## Damping time of layer-by-layer oscillations

**Conventions.** Heights are measured in monolayers and lateral lengths in surface-site spacings, with one growth unit per site in each monolayer. The flux $F$ is the number of monolayers deposited per unit time, and $N=Ft$ is the deposited amount. The surface diffusion coefficient $D_s$ then has the unit of an inverse time, and $D_s/F$ is a pure number. The substrate has dimension $d$; a real surface has $d=2$. The symbol $h(\mathbf x,t)$ denotes the local height, averaged over a region of size $l_D$, minus the mean height $N$. Growth starts from a flat surface without miscut, and nothing evaporates.

### Problem 1: The diffusion length

On a surface with $d=2$, two adatoms that meet form a stable, immobile island. Find the island spacing $l_D$ at the coverage $\theta_n$ at which nucleation in a layer ends.

**Solution.** Let $n$ be the adatom density and $\rho$ the island density, both per site. With one constant capture number $\sigma$ for adatoms and islands, the rate equations are

$$\frac{dn}{dt}=F-2\sigma D_s n^2-\sigma D_s n\rho,\qquad \frac{d\rho}{dt}=\sigma D_s n^2 .$$

Deposition directly onto islands is left out, which presumes $\theta_n\ll1$. Take $n\ll\rho$ and a quasi-steady adatom density. The first equation then reduces to $F=\sigma D_s n\rho$, so that $n=F/(\sigma D_s\rho)$. Inserting this in the second equation, with $\theta=Ft$, gives

$$\frac{d\rho}{d\theta}=\frac{F}{\sigma D_s\,\rho^2}
\quad\Longrightarrow\quad
\rho^3=\frac{3F\theta}{\sigma D_s},$$

where the law is continued back to $\rho=0$ at $\theta=0$. Defining $l_D=\rho^{-1/2}$ at $\theta=\theta_n$ yields

$$l_D=\left(\frac{\sigma}{3\theta_n}\right)^{1/6}\left(\frac{D_s}{F}\right)^{1/6}.$$

The same $l_D$ is taken for every later layer.

### Problem 2: The growth equation and its coefficients

Set up the linear equation for $h$ on lengths above $l_D$, and find how its smoothing coefficient and its noise depend on $F$ and $l_D$.

**Solution.** Mass conservation gives $\partial_t h=-\nabla\cdot\mathbf J+\eta$, where $\mathbf J$ is the surface current and $\eta$ the fluctuation of the flux. The current cannot depend on the choice of height zero. For an isotropic surface, its linear terms of lowest order are therefore proportional to $\nabla h$ and $\nabla\nabla^2h$. Assume that there is no slope-driven current, which removes the first term, and that nonlinear terms and the noise of adatom diffusion can be left out. With $\mathbf J=K\nabla\nabla^2h$ and $K>0$,

$$\frac{\partial h}{\partial t}=-K\nabla^4h+\eta .$$

Measure lateral lengths in units of $l_D$, $\mathbf X=\mathbf x/l_D$, and time by $N=Ft$. The smoothing term becomes $-(K/Fl_D^4)\nabla_X^4h$. The premise is that the smoothing dynamics, written in these variables, contains no further parameter. The coefficient is then a pure number $\kappa$, independent of $D_s/F$:

$$K=\kappa F l_D^4 .$$

Growth units arrive independently. The number that lands on one site during $t$ follows a Poisson distribution, whose variance equals its mean $Ft$. Gaussian white noise with this variance has

$$\langle\eta(\mathbf x,t)\,\eta(\mathbf x',t')\rangle=F\,\delta^d(\mathbf x-\mathbf x')\,\delta(t-t').$$

### Problem 3: Roughening by shot noise

Find the variance $W^2=\langle h^2\rangle$ for $d<4$.

**Solution.** Each Fourier mode obeys $\dot h_{\mathbf q}=-Kq^4h_{\mathbf q}+\eta_{\mathbf q}$ with $h_{\mathbf q}(0)=0$. Define the spectrum $S$ as the Fourier transform of $\langle h(\mathbf x,t)h(0,t)\rangle$, so that $W^2=\int S\,d^dq/(2\pi)^d$. Then

$$S(q,t)=F\int_0^t e^{-2Kq^4s}\,ds=F\,\frac{1-e^{-2Kq^4t}}{2Kq^4}.$$

For the variance, integrate over $\mathbf q$ first. The unit sphere in $d$ dimensions has area $2\pi^{d/2}/\Gamma(d/2)$, and

$$\int_0^\infty q^{d-1}e^{-2Kq^4s}\,dq=\tfrac14\,\Gamma\!\left(\tfrac d4\right)(2Ks)^{-d/4},\qquad
\int_0^t s^{-d/4}\,ds=\frac{4\,t^{1-d/4}}{4-d}.$$

The second integral converges because $d<4$. Together,

$$W^2=C_d\,F\,K^{-d/4}\,t^{1-d/4},\qquad
C_d=\frac{2\pi^{d/2}}{\Gamma(d/2)}\,\frac{\Gamma(d/4)\,2^{-d/4}}{(2\pi)^d\,(4-d)} .$$

With $K=\kappa Fl_D^4$ and $t=N/F$, the flux enters only through $l_D$:

$$W^2=C_d\,\kappa^{-d/4}\,l_D^{-d}\,N^{(4-d)/4}.$$

For $d=2$, $C_2=1/(4\sqrt{2\pi})$, and therefore

$$W^2=\frac{1}{l_D^2}\sqrt{\frac{N}{32\pi\kappa}} .$$

### Problem 4: From roughness to the oscillation amplitude

The local step density is a function $s(H)$ of the local height $H=N+h$, with a period of one monolayer. The signal is its average over the surface. How does roughening damp the oscillation?

**Solution.** Expand $s(H)=\sum_m c_m e^{2\pi imH}$. The height $h$ is a linear response to Gaussian noise and is itself Gaussian, with mean zero and variance $W^2$. Hence $\langle e^{2\pi imh}\rangle=e^{-2\pi^2m^2W^2}$, and

$$\langle s\rangle=\sum_m c_m\,e^{2\pi imN}\,e^{-2\pi^2m^2W^2}.$$

The fundamental, $m=\pm1$, is reduced by the factor

$$A=e^{-2\pi^2W^2}.$$

Parts of the surface whose heights differ by other than a whole number of monolayers contribute to the fundamental with different phases $2\pi h$, and the average over these phases gives $A<1$. The amplitude has fallen to $1/e$ when $W^2=1/(2\pi^2)$, which is a width $W$ of 0.225 monolayers.

### Problem 5: The damping time

Let $N_d$ be the deposited amount at which $A=1/e$, and $N_1$ the amount at which $W=1$ monolayer. Find both, and the lateral length over which the layers remain in phase at $N_d$.

**Solution.** Setting $W^2=1/(2\pi^2)$ and $W^2=1$ in the result of Problem 3 gives

$$N_d=\left(2\pi^2C_d\right)^{-4/(4-d)}\kappa^{d/(4-d)}\,l_D^{4d/(4-d)},\qquad
N_1=C_d^{-4/(4-d)}\,\kappa^{d/(4-d)}\,l_D^{4d/(4-d)} .$$

The two criteria share one power of $l_D$ and differ in the prefactor. For $d=2$,

$$N_d=\frac{8\kappa}{\pi^3}\,l_D^4,\qquad N_1=32\pi\kappa\,l_D^4,\qquad A=e^{-\sqrt{N/N_d}} .$$

The ratio $N_1/N_d=4\pi^4$ is 390, so the oscillation has lost most of its amplitude well before the width reaches one monolayer. Inserting $l_D$ from Problem 1,

$$N_d=\frac{8\kappa}{\pi^3}\left(\frac{\sigma}{3\theta_n}\right)^{2/3}\left(\frac{D_s}{F}\right)^{2/3},\qquad
t_d=\frac{N_d}{F}\propto D_s^{2/3}F^{-5/3}.$$

Smoothing acts during $t_d$ over a length $\xi$, defined by $\xi^4=Kt_d$. This layer coherence length is

$$\xi=l_D(\kappa N_d)^{1/4}\propto l_D^{4/(4-d)} .$$

It follows that $N_d\propto\xi^d$. This has a direct reading: a patch of $\xi^d$ sites receives $N\xi^d$ growth units with a fluctuation $\sqrt{N\xi^d}$, and this fluctuation amounts to one full layer, $\xi^d$ units, when $N=\xi^d$.

The integral in Problem 3 runs over all $q$, whereas the growth equation is meant for $q<1/l_D$. For $d=2$, the modes above this limit contribute less than

$$\int_{1/l_D}^{\infty}\frac{q\,dq}{2\pi}\,\frac{F}{2Kq^4}=\frac{1}{8\pi\kappa l_D^2}$$

to $W^2$. Relative to $W^2=1/(2\pi^2)$ at $N_d$, this is a fraction below $\pi/(4\kappa l_D^2)$.

### Problem 6: A GaAs(001) growth model at varied flux

A model of GaAs(001) growth is held at 560 °C while the flux is varied from 0.1 to 1 monolayer per second. Arsenic is supplied in excess, so that the gallium adatom is the growth unit, and the sites form a square lattice. Find the damping of the oscillations.

**Solution.** An adatom hops to a neighbouring site at the total rate $\nu_0e^{-E/k_BT}$. Each hop adds one squared site spacing to the mean square displacement, which equals $4D_st$ in two dimensions. Hence

$$D_s=\frac{\nu_0}{4}\,e^{-E/k_BT}.$$

The model parameters are all assumed: $E=$ 1.3 eV, $\nu_0=$ 10¹³ s$^{-1}$, $\sigma=$ 3, $\theta_n=$ 0.1 and $\kappa=$ 1. At $T=$ (560 + 273.15) K $=$ 833 K they give $D_s=$ 3.42 × 10⁴ s$^{-1}$. The formulas of Problems 1 and 5 then yield the following values, where the last column is the remaining amplitude $A$ after 100 monolayers.

| $F$ (monolayers/s) | $l_D$ (sites) | $\xi$ (sites) | $N_d$ (monolayers) | $t_d$ (s) | $A$ |
|---|---|---|---|---|---|
| 0.1 | 12.3 | 107 | 5860 | 5.86 × 10⁴ | 0.878 |
| 0.3 | 10.2 | 74.5 | 2820 | 9390 | 0.828 |
| 1 | 8.36 | 49.8 | 1260 | 1260 | 0.755 |

Raising the flux from its lowest to its highest value lowers the number of monolayers $N_d$ by the factor 4.64. The time $t_d$ falls by the factor 46.4, because each monolayer also takes less time. These two ratios follow from the powers $F^{-2/3}$ and $F^{-5/3}$ and do not depend on the assumed parameters, as long as these stay the same at all fluxes. The absolute values belong to the model: $N_d$ is proportional to $\kappa$, and at fixed flux it varies with temperature as $e^{-2E/(3k_BT)}$.

How far does the flux shift the decay of the oscillations? The remaining amplitude $A$ is plotted against the deposited amount $N$, on a logarithmic axis, for the three fluxes of the table at 560 °C and with the assumed model parameters. The curves have the same shape and move to smaller $N$ as the flux rises, crossing the level $1/e$ at $N_d=$ 5860 monolayers for the lowest flux and at 1260 monolayers for the highest.

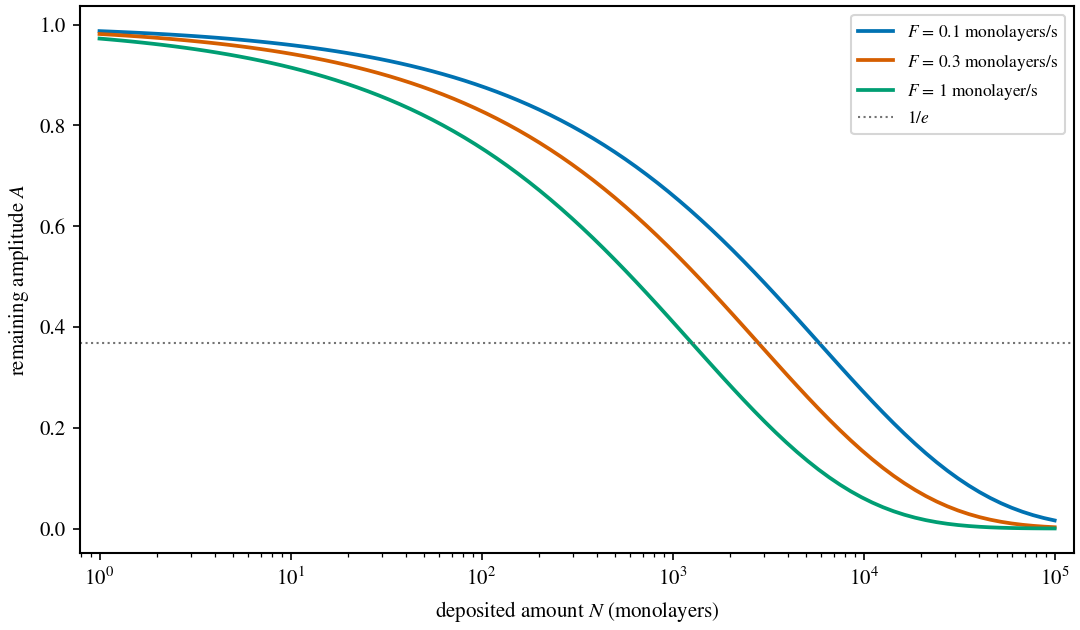

The premises of Problem 1 can be checked within the model. The ratio $n/\rho=Fl_D^4/(\sigma D_s)$ grows as $F^{1/3}$ and is largest at the highest flux, where it is 0.0477 at $\theta_n$. The quasi-steady density changes there at the rate $|dn/dt|=Fn/(3\theta_n)$, which is 0.00227 of the flux. The bound $\pi/(4\kappa l_D^2)$ on the short-wave part of $W^2$ is also largest at the highest flux, with the value 0.0112.

For the linear equation with shot noise and $K=\kappa Fl_D^4$, the oscillations on a two-dimensional surface thus persist for a number of monolayers proportional to $l_D^4$, and with irreversible nucleation of adatom pairs this number is proportional to $(D_s/F)^{2/3}$.